# Floating-body noise: reading current, ideality and capacitance from two spectra

A floating silicon-on-insulator body collects charge from a generation current and loses it through a forward-biased junction. Both currents arrive in units of $q$, so the body voltage fluctuates. This page infers three parameters of a model body from its noise: the generation current $I$, the junction ideality $m$ and the body capacitance $C$.

## The data

The body is held at 300 ± 1 K. Its voltage noise is recorded at two generation levels, A and B, with B the stronger. All readings are made for this exercise and rounded as data are. $S$ is the one-sided power spectral density of the body voltage, with the readout noise already subtracted.

| $f_A$ (kHz) | $S_A$ (V²/Hz) | $f_B$ (kHz) | $S_B$ (V²/Hz) |
|---|---|---|---|
| 1 | 6.03 × 10⁻¹⁰ | 10 | 5.88 × 10⁻¹¹ |
| 2 | 5.24 × 10⁻¹⁰ | 20 | 5.45 × 10⁻¹¹ |
| 5 | 3.19 × 10⁻¹⁰ | 50 | 3.11 × 10⁻¹¹ |
| 10 | 1.27 × 10⁻¹⁰ | 100 | 1.31 × 10⁻¹¹ |
| 20 | 3.88 × 10⁻¹¹ | 200 | 3.78 × 10⁻¹² |
| 40 | 9.84 × 10⁻¹² | 400 | 1.01 × 10⁻¹² |

Each spectral reading has an independent relative standard error $s$ = 2 %. Two dc readings complete the set:

- The mean body voltage at level A, relative to the source, is $V_A$ = 300 mV.
- From A to B the mean body voltage rises by $\Delta V$ = 71.8 ± 0.5 mV.

**Problem.** Find $I_A$, $m$ and $C$ with their standard errors. Neither generation current has been measured directly.

## The model

The premises are:

1. The generation current $I$ brings positive charges $q$ into the body as a Poisson process, at a rate that doesn't depend on the body voltage.
2. The junction removes a net current $I_F = I_0\,(e^{V/(m v_T)} - 1)$, with $v_T = kT/q$. It consists of a forward component $I_F + I_0$ and an opposite component $I_0$, both Poissonian and independent.
3. $C$, $m$ and $I_0$ are the same at both levels, and $I \gg I_0$.
4. The frequencies lie far below the inverse duration of a single charge transfer, so each transfer acts as an impulse.

### From shot noise to a Lorentzian

In the steady state $I_F = I$. A Poisson current of mean $J$ has the one-sided density $2qJ$, and the densities of independent currents add whatever their direction:

$$S_I = 2q\,[\,I + (I + I_0) + I_0\,] = 4q\,(I + I_0).$$

A small deviation $\delta V$ from the mean voltage changes the junction current by $g\,\delta V$, where

$$g = \frac{dI_F}{dV} = \frac{I + I_0}{m v_T}.$$

Charge conservation, $C\,d(\delta V)/dt = -g\,\delta V + \delta I$, gives the transfer function $1/(g + 2\pi i f C)$. Hence $S = S_I/[g^2 + (2\pi f C)^2]$. With $I \gg I_0$ this is

$$S(f) = \frac{S_0}{1 + (f/f_c)^2}, \qquad S_0 = \frac{4 q m^2 v_T^2}{I}, \qquad f_c = \frac{I}{2\pi m v_T C}.$$

A larger current lowers the plateau and raises the corner frequency by the same factor.

### The variance sum rule

For a one-sided density the variance is the integral over positive frequencies:

$$\sigma^2 = \int_0^\infty S\,df = \frac{\pi}{2}\,S_0 f_c = \frac{q m v_T}{C} = \frac{m k T}{C}.$$

The current has dropped out. The time domain shows why. Every transfer, in or out, shifts the voltage by $\pm q/C$, and the shift decays with the time constant $\tau = C/g = m v_T C/I$. Transfers occur at the total rate $2I/q$. Campbell's theorem for a Poisson sequence of pulses then gives

$$\sigma^2 = \frac{2I}{q}\int_0^\infty \frac{q^2}{C^2}\,e^{-2t/\tau}\,dt = \frac{I q \tau}{C^2} = \frac{q m v_T}{C}.$$

A larger current brings more transfers per second, but the body forgets each one sooner. The number of charges generated per time constant, $I\tau/q = m v_T C/q$, doesn't depend on $I$.

### The variance without linearisation

The spectrum rests on a linearised junction. The variance can be checked without that step. Let $n$ be the number of excess charges on the body, counted from the balance point, and let

$$\kappa = \frac{q}{m v_T C}.$$

With $I_0$ dropped, charges enter at the rate $I/q$ and leave at the rate $(I/q)\,e^{\kappa n}$. In the stationary state the flow from $n-1$ to $n$ equals the reverse flow:

$$\frac{I}{q}\,P_{n-1} = \frac{I}{q}\,e^{\kappa n} P_n \quad\Rightarrow\quad P_n \propto e^{-\kappa n(n+1)/2}.$$

The current cancels from the whole distribution, not merely from its variance. Since $n(n+1) = (n+\tfrac12)^2 - \tfrac14$, the probabilities are samples of a Gaussian centred at $-\tfrac12$. For $\kappa \ll 1$ the sums over $n$ go over into integrals, the variance of $n$ becomes $1/\kappa$, and $\sigma^2 = (q/C)^2/\kappa = q m v_T/C$ follows again.

### Why $I \gg I_0$ is a premise

If $I_0$ is kept, it enters $S_I$ and $g$ through the same sum $I + I_0$, and the formula $\sigma^2 = mkT/C$ survives formally down to $I = 0$. There, however, the body is in thermal equilibrium, and equipartition for a linear capacitor requires $kT/C$. For $m \neq 1$, premise 2 therefore can't be carried down to $I = 0$.

## What a single spectrum leaves open

One Lorentzian supplies two numbers, $S_0$ and $f_c$, for three unknowns. The replacement

$$m \to \lambda m, \qquad I \to \lambda^2 I, \qquad C \to \lambda C$$

leaves both numbers unchanged for any positive $\lambda$. At known temperature a single spectrum fixes $I/m^2$ and $C/m$, and no refinement of the fit separates them.

The second level removes this freedom. Since $m$ is common to both, the plateau ratio is the current ratio:

$$r = \frac{S_{0A}}{S_{0B}} = \frac{I_B}{I_A}.$$

The junction law with $I \gg I_0$ gives $\Delta V = m v_T \ln r$. With $L = \ln r$, the inversion reads

$$m = \frac{q\,\Delta V}{kT\,L}, \qquad I_A = \frac{4q\,\Delta V^2}{S_{0A}\,L^2}, \qquad C = \frac{q\,\Delta V}{\sigma^2 L}.$$

Temperature appears in $m$ alone. The noise and the dc shift both contain the product $m v_T$, and $I_A$ and $C$ need that product, not its factors.

## Fitting the spectra

### A linear form

Write $a = 1/S_0$ and $b = 1/(S_0 f_c^2)$, so that $1/S = a + b f^2$. A reading with relative error $\varepsilon_k$ obeys

$$S_k\,(a + b f_k^2) = 1 + \varepsilon_k.$$

All $\varepsilon_k$ have the same standard deviation $s$, so the sum to minimise is $\sum_k [S_k(a + b f_k^2) - 1]^2$. It is quadratic in $a$ and $b$, and its minimum solves

$$a\sum S_k^2 + b\sum S_k^2 f_k^2 = \sum S_k,$$
$$a\sum S_k^2 f_k^2 + b\sum S_k^2 f_k^4 = \sum S_k f_k^2.$$

Then $S_0 = 1/a$, $f_c = \sqrt{a/b}$ and $\sigma^2 = \pi/(2\sqrt{ab})$.

### Errors of the fit

Let $X$ be the matrix with rows $(S_k,\ S_k f_k^2)$, let $\theta = (a, b)^T$ hold the true parameters, and let $\mathbf 1$ be the column of ones. The readings obey $\mathbf 1 = X\theta - \varepsilon$, so the fitted parameters are

$$\hat\theta = (X^T X)^{-1}X^T \mathbf 1 = \theta - (X^T X)^{-1}X^T\varepsilon.$$

Now use the relative errors $\alpha = \delta a/a$ and $\beta = \delta b/b$. To first order in $\varepsilon$, the scaled rows become $(p_k,\ 1 - p_k)$ with $p_k = 1/(1 + f_k^2/f_c^2)$. If $P$ is the matrix of these rows, the covariance matrix of $(\alpha, \beta)$ is

$$K = s^2\,(P^T P)^{-1}.$$

Readings far below the corner have $p_k$ near 1 and fix $a$. Readings far above it have $p_k$ near 0 and fix $b$. For the numbers below, $p_k$ is replaced by $a S_k$ and $1 - p_k$ by $b S_k f_k^2$, which agree with them to the order needed.

The relative variances are $K_{aa}$ for $S_0$, $(K_{aa} - 2K_{ab} + K_{bb})/4$ for $f_c$, and $(K_{aa} + 2K_{ab} + K_{bb})/4$ for $\sigma^2$.

### Results of the fit

| | Level A | Level B |
|---|---|---|
| $S_0$ (V²/Hz) | 6.17 × 10⁻¹⁰ | 6.16 × 10⁻¹¹ |
| relative error of $S_0$ (%) | 1.5 | 1.5 |
| $f_c$ (kHz) | 5.13 | 51.5 |
| relative error of $f_c$ (%) | 1.1 | 1.1 |
| $\sigma^2$ (mV²) | 4.97 | 4.98 |
| relative error of $\sigma^2$ (%) | 0.83 | 0.83 |
| $\sum\varepsilon_k^2/s^2$ | 3.6 | 3.0 |

Six readings and two fitted parameters leave four degrees of freedom. For Gaussian errors the last row has expectation 4 and standard deviation $\sqrt 8$. Both values lie within one standard deviation of the expectation, so the Lorentzian shape fits the readings at both levels.

The readings at levels A and B are compared with their fitted Lorentzians, both at 300 K. From A to B the plateau drops while the corner moves up from 5.13 to 51.5 kHz. The two curves therefore cross, and at high frequencies the stronger generation current gives the larger noise.

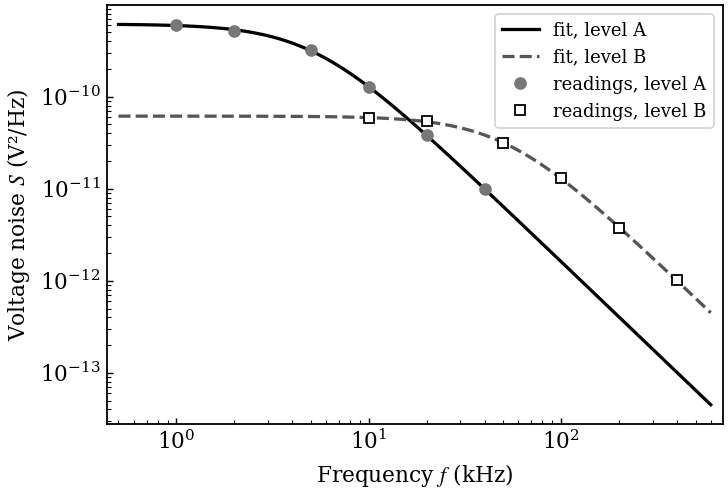

The plateau falls by a factor $r$ = 10.0. The variances, in contrast, differ by 0.27 % in their logarithm, with a standard error of 1.2 %. The data are consistent with the sum rule, and the two variances may be combined. Their geometric mean is $\sigma^2$ = 4.97 mV², or $\sigma$ = 2.23 mV.

## The inferred parameters

With $L$ = 2.304, the inversion formulas give central values of 1.009 pA for $I_A$, 1.206 for $m$ and 1.004 fF for $C$.

### Carrying the errors through

Let $\delta = \delta(\Delta V)/\Delta V$. Because $r = a_B/a_A$, the error of the logarithm is $\delta L = \alpha_B - \alpha_A$. Differentiating the logarithms of the inversion formulas, with the geometric mean for $\sigma^2$, gives

$$\frac{\delta m}{m} = \delta - \frac{\delta T}{T} - \frac{\alpha_B - \alpha_A}{L},$$

$$\frac{\delta I_A}{I_A} = 2\delta + \left(1 + \frac{2}{L}\right)\alpha_A - \frac{2}{L}\,\alpha_B,$$

$$\frac{\delta C}{C} = \delta + \left(\frac14 + \frac1L\right)\alpha_A + \left(\frac14 - \frac1L\right)\alpha_B + \frac{\beta_A + \beta_B}{4}.$$

The two spectra, the dc shift and the temperature have independent errors, so their contributions add in variance. Within one spectrum $\alpha$ and $\beta$ are correlated, and the variance of $w_1\alpha + w_2\beta$ is $w_1^2K_{aa} + 2w_1w_2K_{ab} + w_2^2K_{bb}$.

| Parameter | Value | Standard error | Relative error (%) |
|---|---|---|---|
| $I_A$ (pA) | 1.009 | 0.034 | 3.3 |
| $m$ | 1.206 | 0.014 | 1.2 |
| $C$ (fF) | 1.004 | 0.013 | 1.3 |

The current has the largest relative error of the three. Its main source is the plateau at level A, which enters twice with the same sign: directly through $1/S_{0A}$, and again through $L$. This term contributes 2.8 %, the dc shift 1.4 %, and the plateau at level B 1.3 %.

A larger current ratio helps. At fixed relative errors of the plateaus, the terms in $1/L$ shrink as $r$ grows. At a fixed absolute error of $\Delta V$, so does $\delta$, because $\Delta V = m v_T L$.

## Checking the premises

**Saturation current.** The junction law at level A gives $I_A/I_0 = e^{V_A/(m v_T)} - 1 = e^{L V_A/\Delta V} - 1$ = 1.5 × 10⁴. Dropping $I_0$ beside $I_A$ thus changes $g$ and $S_I$ by a fraction 6.6 × 10⁻⁵, which is below every relative error in the table.

**Linearisation.** The inferred parameters give $\kappa$ = 0.00512. One standard deviation of the voltage is $\sqrt\kappa$ = 0.072 in units of $m v_T$, so an upward excursion of that size multiplies the junction conductance by 1.07. The distribution $P_n$ tests the variance without linearisation: summed over $n$, it gives a variance of 195.3 squared charges, against $1/\kappa$ = 195.3.

**Recovery.** The readings were generated from a model body with $I_A$ = 1 pA, $C$ = 1 fF and an assumed ideality $m$ = 1.2, with scatter added. Each inferred parameter lies within one standard error of its source value.

## Summary

- Plateau and corner move in opposite directions with current, and their product keeps the variance at $mkT/C$.
- One spectrum yields $I/m^2$ and $C/m$. Two spectra and the dc shift between them yield $I$, $m$ and $C$ separately, without a current meter.
- Under the stated premises $I$ and $C$ follow without a thermometer. Temperature is needed to turn $m v_T$ into $m$.